# Duality in a two-dimensional random-barrier film

A film in the $xy$ plane has a local scalar sheet conductivity $\sigma(\mathbf r)>0$. Transport is steady and linear, with no magnetic field. The driving field is $\mathbf E=-\nabla V$, where $V$ is the electrochemical potential divided by the carrier charge. The sheet current $\mathbf j$ obeys

$$\mathbf j=\sigma\mathbf E,\qquad \nabla\cdot\mathbf j=0,\qquad (\nabla\times\mathbf E)_z=0. \tag{1}$$

Angle brackets denote area averages, and $\langle\mathbf j\rangle=\Sigma\langle\mathbf E\rangle$ defines the effective tensor $\Sigma$. We take the film to be infinite, statistically homogeneous and ergodic, with a finite, symmetric, positive definite $\Sigma$ fixed by the statistics of $\sigma$. A periodic pattern counts as such a film when its origin is chosen at random.

## Problem 1. Turn the fields

Construct a second solution of equations of the form (1) by rotating the fields through a right angle.

**Solution.** Let $R(a_x,a_y)=(-a_y,a_x)$ rotate each vector where it stands.

> **Predict:** what does $R$ do to the divergence and the curl?

It exchanges them, with one change of sign:

$$\nabla\cdot(R\mathbf a)=-(\nabla\times\mathbf a)_z,\qquad (\nabla\times R\mathbf a)_z=\nabla\cdot\mathbf a .$$

The rotated field is therefore free of divergence, and the rotated current is free of curl. With any constant conductivity $\sigma_*$, define

$$\mathbf j'=\sigma_*R\mathbf E,\qquad \mathbf E'=R\mathbf j/\sigma_* .$$

Substituting $\mathbf E=\mathbf j/\sigma$ gives $\mathbf j'=\sigma'\mathbf E'$ with

$$\sigma'(\mathbf r)=\sigma_*^2/\sigma(\mathbf r). \tag{2}$$

The primed fields solve (1) in this *dual film*. At a sharp boundary, continuity of the normal current and continuity of the tangential field exchange roles, so both conditions still hold.

## Problem 2. Average the dual film

Express the effective tensor $\Sigma'$ of the dual film through $\Sigma$, and check the result on stripes.

**Solution.** The constant rotation commutes with averaging, so

$$\langle\mathbf j'\rangle=\sigma_*R\,\Sigma^{-1}\langle\mathbf j\rangle=\sigma_*^2R\,\Sigma^{-1}R^{-1}\langle\mathbf E'\rangle .$$

> **Predict:** which component of $\Sigma$ determines $\Sigma'_{xx}$?

Take $x$ and $y$ along the principal axes of $\Sigma$. The rotation exchanges these axes, giving

$$\Sigma'_{xx}\Sigma_{yy}=\Sigma'_{yy}\Sigma_{xx}=\sigma_*^2. \tag{3}$$

For stripes, $\sigma=\sigma(x)$. Driven along the stripes, the film has a uniform field, so $\Sigma_{yy}=\langle\sigma\rangle$. Driven across them, it has a uniform current, so $\Sigma_{xx}=1/\langle1/\sigma\rangle$. Applied to the dual stripes, the second rule gives $\Sigma'_{xx}=\sigma_*^2/\langle\sigma\rangle$, in agreement with (3).

## Problem 3. Make the film its own dual

Write $\sigma=\sigma_g\exp w$ with $\sigma_g=\exp\langle\ln\sigma\rangle$. Find the effective conductivity under two premises:

1. The fields $w(\mathbf r)$ and $-w(\mathbf r)$ have the same joint distribution at every set of points: high and low regions are statistically equivalent.
2. The film is isotropic on the large scale: $\Sigma_{xx}=\Sigma_{yy}=\sigma_{\rm eff}$.

**Solution.** The constant $\sigma_*$ is still free.

> **Predict:** which choice lets you use premise 1?

Choose $\sigma_*=\sigma_g$. By (2) the dual film has $\sigma'=\sigma_g\exp(-w)$, whose statistics are those of the original. Hence $\Sigma'=\Sigma$, and (3) becomes $\Sigma_{xx}\Sigma_{yy}=\sigma_g^2$. Premise 2 then gives the **duality theorem**:

$$\boxed{\sigma_{\rm eff}=\exp\langle\ln\sigma\rangle} \tag{4}$$

As a check, take $w=b(\cos qx+\cos qy)$, which changes sign under a shift by half a period along both axes. The field $E_x=E_1\exp(-b\cos qx)$, $E_y=0$ has no curl. Its current $j_x=\sigma_gE_1\exp(b\cos qy)$ has no divergence. The two exponentials have equal averages, so $\langle j_x\rangle/\langle E_x\rangle=\sigma_g$ for every amplitude $b$.

## Problem 4. Is a symmetric histogram enough?

Fill the plane with coated discs of all sizes. Each has a core of conductivity $\sigma_1$ and radius $a$, inside a shell of conductivity $\sigma_2$ and outer radius $\sqrt2\,a$. The two values cover equal areas, so $\ln\sigma$ is distributed symmetrically about its mean. Find $\sigma_{\rm eff}$.

**Solution.**

> **Predict:** is the answer $\sqrt{\sigma_1\sigma_2}$?

Place one disc in a uniform medium of conductivity $\sigma_m$, and require the outside field $E_0$ to stay undisturbed. In polar coordinates $(r,\vartheta)$, the solutions of Laplace's equation are

$$V=-\cos\vartheta\times\begin{cases}Br&\text{core}\\ C\,(r+\kappa a^2/r)&\text{shell}\\ E_0r&\text{outside.}\end{cases}$$

Continuity of $V$ and of the radial current at $r=a$ gives $B=C(1+\kappa)$ and $\sigma_1B=\sigma_2C(1-\kappa)$, so $\kappa=(\sigma_2-\sigma_1)/(\sigma_2+\sigma_1)$. At the outer radius, $E_0=C(1+\kappa/2)$ and $\sigma_mE_0=\sigma_2C(1-\kappa/2)$.

Such a disc leaves the mean field and mean current unchanged. Inserting discs until they fill the plane therefore gives

$$\sigma_{\rm eff}=\sigma_m=\sigma_2\,\frac{\sigma_2+3\sigma_1}{3\sigma_2+\sigma_1}.$$

For $\sigma_1=\sigma_g/3$ and $\sigma_2=3\sigma_g$ this is $\tfrac97\sigma_g$. Exchanging the two conductivities gives $\tfrac79\sigma_g$. The product obeys (3), but neither value obeys (4). Cores are isolated while shells touch, which violates premise 1. A symmetric histogram is thus insufficient.

## Problem 5. Gaussian barriers

Let $\sigma=\sigma_0\exp(-\phi/k_BT)$, with constant $\sigma_0$, temperature $T$ and barrier energy $\phi=\phi_0+\delta\phi(\mathbf r)$. The fluctuation $\delta\phi$ is an isotropic Gaussian random field with zero mean, standard deviation $s$ and a covariance that decays to zero with distance. Find $\sigma_{\rm eff}$.

**Solution.**

> **Predict:** does a larger $s$ raise or lower the conductivity?

All joint distributions of a zero-mean Gaussian field are fixed by its covariance, which is unchanged by $\delta\phi\to-\delta\phi$. Both premises hold. Since $\langle\ln\sigma\rangle=\ln\sigma_0-\phi_0/k_BT$,

$$\boxed{\sigma_{\rm eff}=\sigma_0\exp(-\phi_0/k_BT)} \tag{5}$$

whatever the width $s$. The average of the Boltzmann factor does depend on $s$. Completing the square in the Gaussian integral gives

$$\langle\exp(\pm\delta\phi/k_BT)\rangle=\exp L_G,\qquad L_G=\frac{s^2}{2(k_BT)^2}.$$

Stripes with the same histogram therefore conduct better than (5) by the factor $\exp L_G$ along their length, and worse by the same factor across it. The isotropic film takes the geometric mean of the two.

## Problem 6. Barriers from oxide charges

Model a MoS₂ monolayer over random charges in SiO₂ as follows.

- The monolayer is a sheet of zero thickness with no polarizability of its own. The oxide below it and a thick cap above it share the relative permittivity $\varepsilon$.
- A metal gate lies a distance $t$ below the sheet.
- Fixed charges $+e$ and $-e$ lie in a plane at depth $d<t$. They form independent Poisson patterns, each of density $N/2$.
- The charge of the channel electrons is omitted from the electrostatics.

The barrier is $\phi=E_c-E_F$, the height of the conduction-band edge above the Fermi level. Decide whether (4) applies, and find the width $s$.

**Solution.** A charge and its opposite image in the gate lie at depths $d$ and $D=2t-d$. At lateral distance $r$ they shift the electron energy by $\pm u(r)$, with the plus sign for a negative charge:

$$u(r)=A\left[\frac1{\sqrt{r^2+d^2}}-\frac1{\sqrt{r^2+D^2}}\right],\qquad A=\frac{e^2}{4\pi\varepsilon\varepsilon_0}.$$

The fluctuation $\delta\phi$ is the sum of these shifts. Its mean is zero, so the gate voltage sets $\phi_0$ independently of $N$.

> **Predict:** must this sum be Gaussian for (5) to hold?

It need not be. Reversing every charge produces an equally probable arrangement and reverses $\delta\phi$, which establishes premise 1. The Poisson patterns have no preferred direction, which establishes premise 2. For $\sigma=\sigma_0\exp(-\phi/k_BT)$, equation (5) follows at every $N$.

To find the width, divide the charge plane into small independent cells. A Poisson count $m$ of mean $\lambda$ satisfies $\langle\exp(-mx)\rangle=\exp[\lambda(\exp(-x)-1)]$. Multiplying these factors over all cells and both signs gives

$$L\equiv\ln\langle\exp(-\delta\phi/k_BT)\rangle=N\int_0^\infty\left[\cosh\frac{u(r)}{k_BT}-1\right]2\pi r\,dr. \tag{6}$$

The term of second order in $1/k_BT$ identifies the variance as $s^2=N\int u^2\,2\pi r\,dr$. With $\xi=r^2$, an antiderivative of $(u/A)^2$ with respect to $\xi$ is

$$\ln\frac{(\xi+d^2)(\xi+D^2)}{\left(\sqrt{\xi+d^2}+\sqrt{\xi+D^2}\right)^4}.$$

It tends to $-\ln16$ at infinity. Subtracting its value at $\xi=0$ and using $d+D=2t$ gives

$$s^2=2\pi NA^2\ln\frac{t^2}{d(2t-d)}. \tag{7}$$

Because $\cosh x-1>x^2/2$ for $x\ne0$, $L$ exceeds the Gaussian value $L_G$ of the same width.

## Problem 7. Conductivity and mobility of the monolayer

Let the electrons follow the Boltzmann law $n=N_c\exp(-\phi/k_BT)$ at every point, with a uniform mobility $\mu$ and the local conductivity $\sigma=e\mu n$. The temperature is 300 K. The assumed model parameters are:

- Oxide: $\varepsilon$ = 4, $t$ = 50 nm, $d$ = 10 nm.
- Channel: $N_c$ = 1.0 × 10¹³ cm⁻², $\mu$ = 20 cm²/(V s), $\phi_0$ = 0.35 eV.

For the assumed charge densities $N$ = 1.0 × 10¹¹, 2.0 × 10¹¹ and 4.0 × 10¹¹ cm⁻², find $\sigma_{\rm eff}$, the mean electron density and the effective mobility $\mu_{\rm eff}=\sigma_{\rm eff}/e\langle n\rangle$.

**Solution.** The prefactor is $\sigma_0=e\mu N_c$ = 3.20 × 10⁻⁵ S. Equation (5) gives $\sigma_{\rm eff}$ = 4.23 × 10⁻¹¹ S for every $N$. Without charges the electron density would be $n_0=N_c\exp(-\phi_0/k_BT)$ = 1.32 × 10⁷ cm⁻².

> **Predict:** if the charges leave the conductivity unchanged, do they leave the mobility unchanged too?

By (6) the mean density rises to $\langle n\rangle=n_0\exp L$, while $\sigma_{\rm eff}=e\mu n_0$ stays fixed. Therefore

$$\mu_{\rm eff}=\mu\exp(-L).$$

Equation (7) and numerical integration of (6) give the following values. The last column is the mobility ratio for a Gaussian field of the same width.

| Assumed $N$ (cm⁻²) | $s$ (meV) | $\langle n\rangle$ (cm⁻²) | $\mu_{\rm eff}/\mu$ | $\exp(-L_G)$ |
|---|---|---|---|---|
| 1.0 × 10¹¹ | 28.8 | 2.51 × 10⁷ | 0.524 | 0.537 |
| 2.0 × 10¹¹ | 40.8 | 4.79 × 10⁷ | 0.275 | 0.288 |
| 4.0 × 10¹¹ | 57.7 | 1.74 × 10⁸ | 0.0757 | 0.0830 |

From the first row to the last the barrier width doubles, and the effective mobility of the model falls from 10.5 to 1.51 cm²/(V s). At fixed mean electron density, the conductivity $e\mu\langle n\rangle\exp(-L)$ falls in the same proportion. At fixed gate voltage, the model monolayer, with its local Boltzmann conductivity and its unscreened charges of both signs in equal numbers, keeps $\sigma_{\rm eff}=\sigma_0\exp(-\phi_0/k_BT)$ whatever the barrier width.

The charge density $N$ runs from zero to 4.0 × 10¹¹ cm⁻² in the figure, with $T$ = 300 K, $\phi_0$ = 0.35 eV and the oxide parameters held fixed. On the logarithmic scale, the mean electron density rises and the effective mobility falls along straight lines of equal and opposite slope, so the conductivity $e\langle n\rangle\mu_{\rm eff}$ stays constant. A Gaussian field of the same width gives a slightly higher mobility, because $L_G<L$.

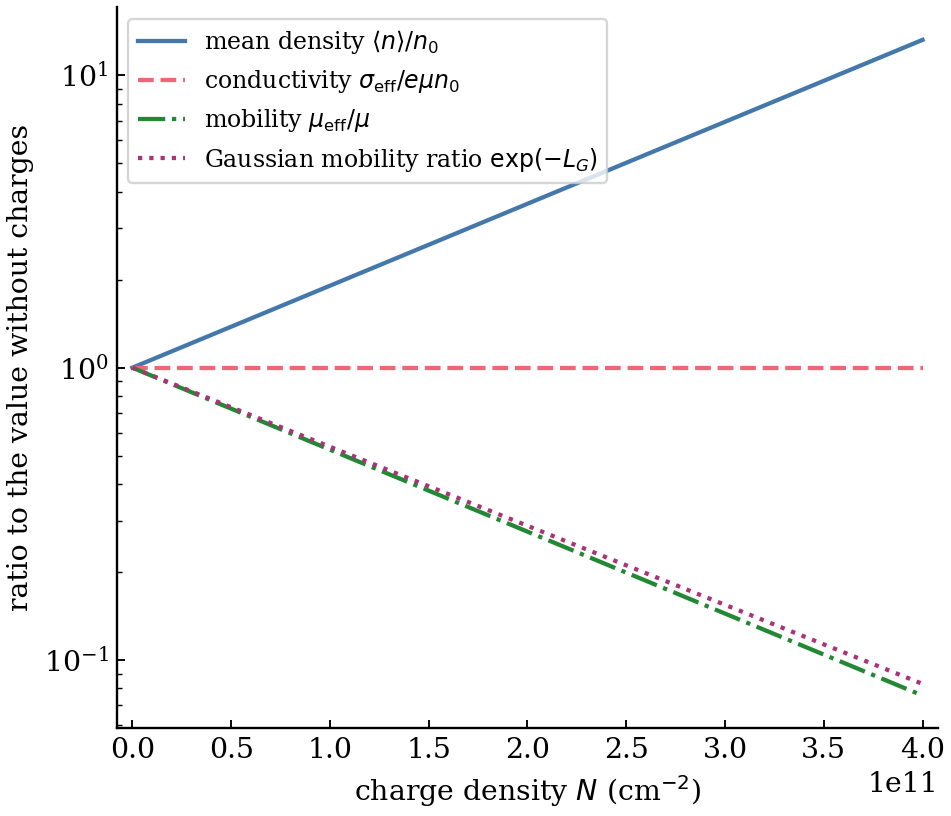

